**How a converter's resistor ladder responds when its sources and resistors change**

**The question**

Four equal resistors R1 to R4 form the reference ladder of a converter. R1 runs from ground to node 1, R2 from node 1 to node 2, R3 from node 2 to node 3, and R4 from node 3 to node 4. One ideal reference source holds node 4 at Vref above ground. An ideal current source draws the load current J from node 2, the middle tap, to ground.

The model has the assumed values R = 1000 Ω, Vref = 1.2 V and J = 0.05 mA. Five changes are made, each starting from this ladder:

1. The reference voltage is doubled.
2. R2 fails towards an open circuit.
3. R2 and R3 fail together towards open circuits.
4. A second ideal voltage source is connected from one of the nodes to ground.
5. A second voltage source is connected to node 4 through a small resistor.

For each change, do the circuit equations keep a unique solution, and in which direction and by how much does the circuit respond?

**The result that decides**

Let v be the column of node voltages relative to ground, and i the column of currents through the voltage sources, counted from the plus terminal through the source to the minus terminal. Modified nodal analysis writes Kirchhoff's current law at every node except ground, followed by one voltage equation per voltage source:

G v + B i = s
Bᵀ v = e

G is the nodal conductance matrix of the resistors. Each column of B belongs to one voltage source and has +1 at its plus node and −1 at its minus node, with the ground entry omitted. The column s holds the currents that the current sources inject into the nodes, and e holds the source voltages. The modified nodal matrix is

M = [ G  B ; Bᵀ  0 ],

where the semicolon separates the block rows.

For a connected network of positive resistors and independent sources, M is nonsingular if and only if there is

(a) no loop made only of voltage sources, and
(b) no cutset made only of current sources.

A cutset is a minimal set of branches whose removal splits the network into two pieces.

To prove sufficiency, suppose that M maps (v, i) to zero. Multiply G v + B i = 0 from the left by vᵀ. Since Bᵀ v = 0, what remains is vᵀ G v = 0. This quantity is the sum of conductance times squared voltage over all resistors, so every resistor voltage is zero. Every voltage-source voltage is zero as well. Under condition (b), resistors and voltage sources together connect every node to ground, hence v = 0.

The first equation now reads B i = 0: the source currents balance at every node by themselves. Under condition (a), the voltage sources form a graph without loops. Such a graph, if it has any branch, has a node that touches a single branch, and the current in that branch must be zero. Removing the branch and repeating the argument gives i = 0. The null vector is zero, and M is nonsingular.

To prove necessity, violate one condition at a time. If voltage sources form a loop, a current circulating in it, with v = 0, is a nonzero null vector. If current sources form a cutset, raise all nodes of the piece without ground by the same voltage and set i = 0. No resistor or voltage source crosses the cut, so this is also a nonzero null vector.

**From yes or no to a size**

The determinant of M turns the condition into a number. Replace the zero block of M by −ε times the unit matrix, with ε > 0, and let m be the number of voltage sources. Block elimination gives

det M(ε) = (−ε)ᵐ det(G + B Bᵀ/ε).

The matrix on the right is the nodal matrix of a network in which each voltage source has become a resistor of conductance 1/ε. By the weighted matrix-tree theorem, its determinant is the sum, over all spanning trees, of the product of the conductances in the tree. A tree with k of the former sources carries a factor 1/εᵏ. After multiplication by εᵐ, the limit ε → 0 keeps the trees with k = m:

det M = (−1)ᵐ T.

Here T is the sum over spanning trees that contain every voltage source and no current source. Each tree contributes the product of its resistor conductances. All contributions are positive, so T is zero exactly when no such tree exists.

For the original ladder, the reference source joins node 4 to ground, and the four resistors then form a ring. A tree omits one resistor of the ring. With g = 1/R there are four choices, so T = 4g³ and det M = −4g³. The middle tap sees 2R upwards and 2R downwards, which gives

v₂ = Vref/2 − J R = 0.550 V.

**Change 1: the reference voltage is doubled**

By reasoning: Vref stands in the column e and not in M. The branches and their connections are unchanged, so T stays at 4g³ and the solution stays unique. The tap voltage must rise, because the ladder passes on half of the added reference voltage.

By calculation: v₂ increases by Vref/2, from 0.550 V to 1.15 V. The load term −J R is unchanged, so the tap voltage more than doubles.

**Change 2: R2 fails towards an open circuit**

Let the conductance of R2 become x g, with x falling from 1 to 0.

By reasoning: even at x = 0, node 1 is tied to ground through R1, and nodes 2 and 3 are tied to the reference through R3 and R4. No cutset of current sources appears, so the equations remain solvable. One of the four trees omits R2 and survives, so T must fall to one quarter of its original value. Node 2 loses its path to ground through the ladder and keeps its path to the reference, so v₂ must rise.

By calculation: the tree that omits R2 contributes g³, and each of the other three contributes x g³. Therefore

T = (1 + 3x) g³.

Kirchhoff's current law at node 2, with 2R above it and R(1 + 1/x) below it, gives

v₂ = (Vref − 2 J R)(1 + x)/(1 + 3x).

At x = 0.1, T is 1.30 g³ and v₂ is 0.931 V. At x = 0, T is g³ and v₂ reaches Vref − 2 J R = 1.10 V, twice the original tap voltage. The fault changes the answer but leaves it unique.

**Change 3: R2 and R3 fail together**

Now both resistors at the middle tap have conductance x g.

By reasoning: at x = 0 the load current source is the sole branch at node 2. It forms a cutset by itself, so condition (b) fails and T must vanish. Every spanning tree has to reach node 2 through R2 or R3, so every term of T carries at least one factor x. As x falls, the same load current must pass through a larger resistance, and v₂ must drop.

By calculation: omitting R2 or R3 leaves a product x g³ each time. Omitting R1 or R4 leaves x² g³ each time. Hence

T = 2x(1 + x) g³.

The two arms at the tap are equal, each with resistance R(1 + 1/x), so

v₂ = Vref/2 − J R (1 + x)/(2x).

At x = 0.1, T is 0.220 g³. The voltage drop caused by the load grows from 50 mV to 275 mV, and v₂ falls to 0.325 V. As x → 0, T goes to zero in proportion to x, while the load drop grows as 1/x.

As x falls, the tap voltage levels off towards a finite limit when R2 fails alone, but drops ever more steeply when R2 and R3 fail together. The curves show v₂ against x on a logarithmic axis, with R = 1000 Ω, Vref = 1.2 V and J = 0.05 mA held fixed. Both start from the original 0.550 V at x = 1, and the horizontal line marks the limit 1.10 V of change 2.

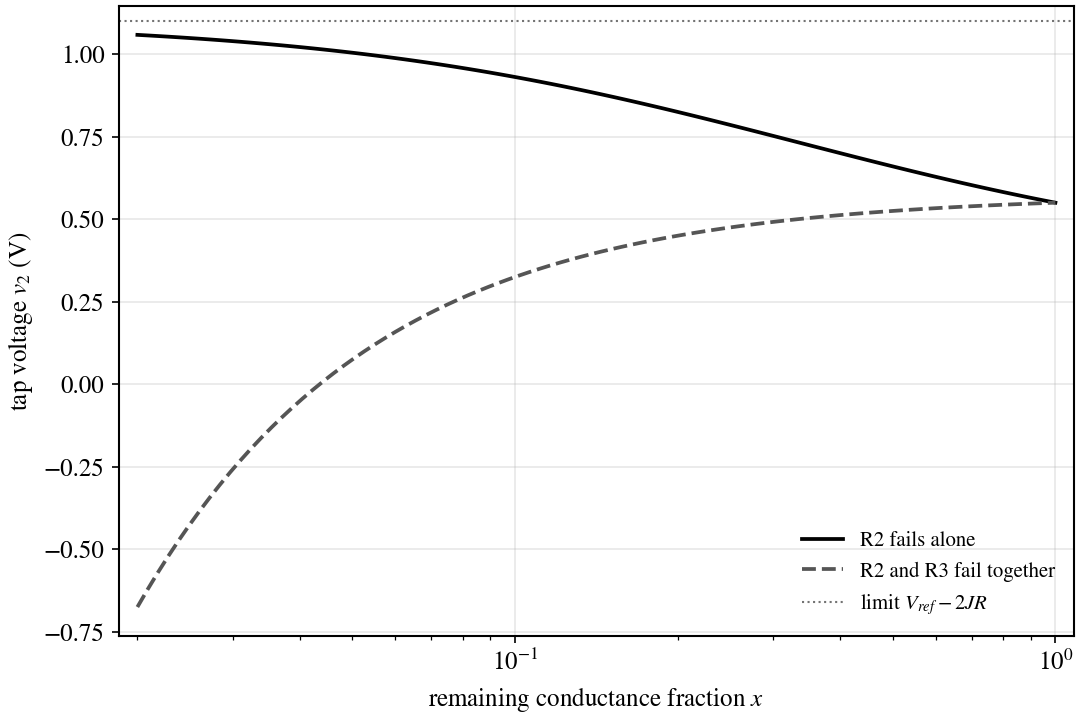

At x = 0 itself, the current equation of node 2 reads 0 = −J. For J ≠ 0 there is no solution. For J = 0 there are infinitely many, because v₂ is free. Setting the load current to zero therefore does not repair the matrix.

**Change 4: a second ideal source is connected to node k**

The second source holds node k at a voltage VF above ground, with k = 1, 2, 3 or 4.

By reasoning: for k = 1, 2 or 3, resistors lie between the two sources, so there is no loop of voltage sources and the solution is unique. With the source at the middle tap, v₂ equals VF, and its response to the load current drops to zero. For k = 4 the two sources are in parallel. They form a loop, condition (a) fails, and T must be zero.

By calculation: for k below 4, the sources join ground, node k and node 4. The k resistors below node k form one ring, and the 4 − k resistors above it form another. A tree omits one resistor from each ring, so

T = k(4 − k) g².

This gives 3g², 4g² and 3g² for k = 1, 2 and 3. Moving the source from the middle tap to node 3 lowers T by one quarter. Moving it on to node 4 makes T zero, in agreement with the loop. These values compare positions of the second source with one another; they have a different unit from the original 4g³.

At k = 4 the voltage equations read v₄ = Vref and v₄ = VF. If the values differ, there is no solution. If they agree, the sum of the two source currents is fixed, but its division between the sources is free.

**Change 5: the second source has a series resistor**

A source of voltage Vref + δ now feeds node 4 through a resistor r > 0. Its plus terminal is a new node 5.

By reasoning: the resistor interrupts the loop of voltage sources, so the solution is unique for every r > 0. The reference still fixes v₄, hence all tap voltages stay as they were. For δ > 0 the second source drives current into node 4, and the reference has to deliver less. Halving r must double the driven current, because the voltage across r is fixed at δ.

By calculation: the two sources already connect nodes 4 and 5 through ground. A tree that contains both sources cannot also contain r, so T = 4g³, independent of r. The currents delivered by the two sources are

I₂ = δ/r,
Iref = Vref/(4R) + J/2 − δ/r.

For an assumed mismatch δ = 1 mV and an assumed r = 1 Ω, the second source delivers 1 mA. The current delivered by the reference changes from 0.325 mA to −0.675 mA. The negative sign means that the reference absorbs current.

As r → 0 at fixed δ ≠ 0, the exchanged current grows without bound while the determinant stays constant. At r = 0, nodes 4 and 5 merge and the circuit becomes the case k = 4 of change 4, whose matrix is singular. In change 3 the determinant announces the approaching singular case by going to zero; here the source currents announce it instead.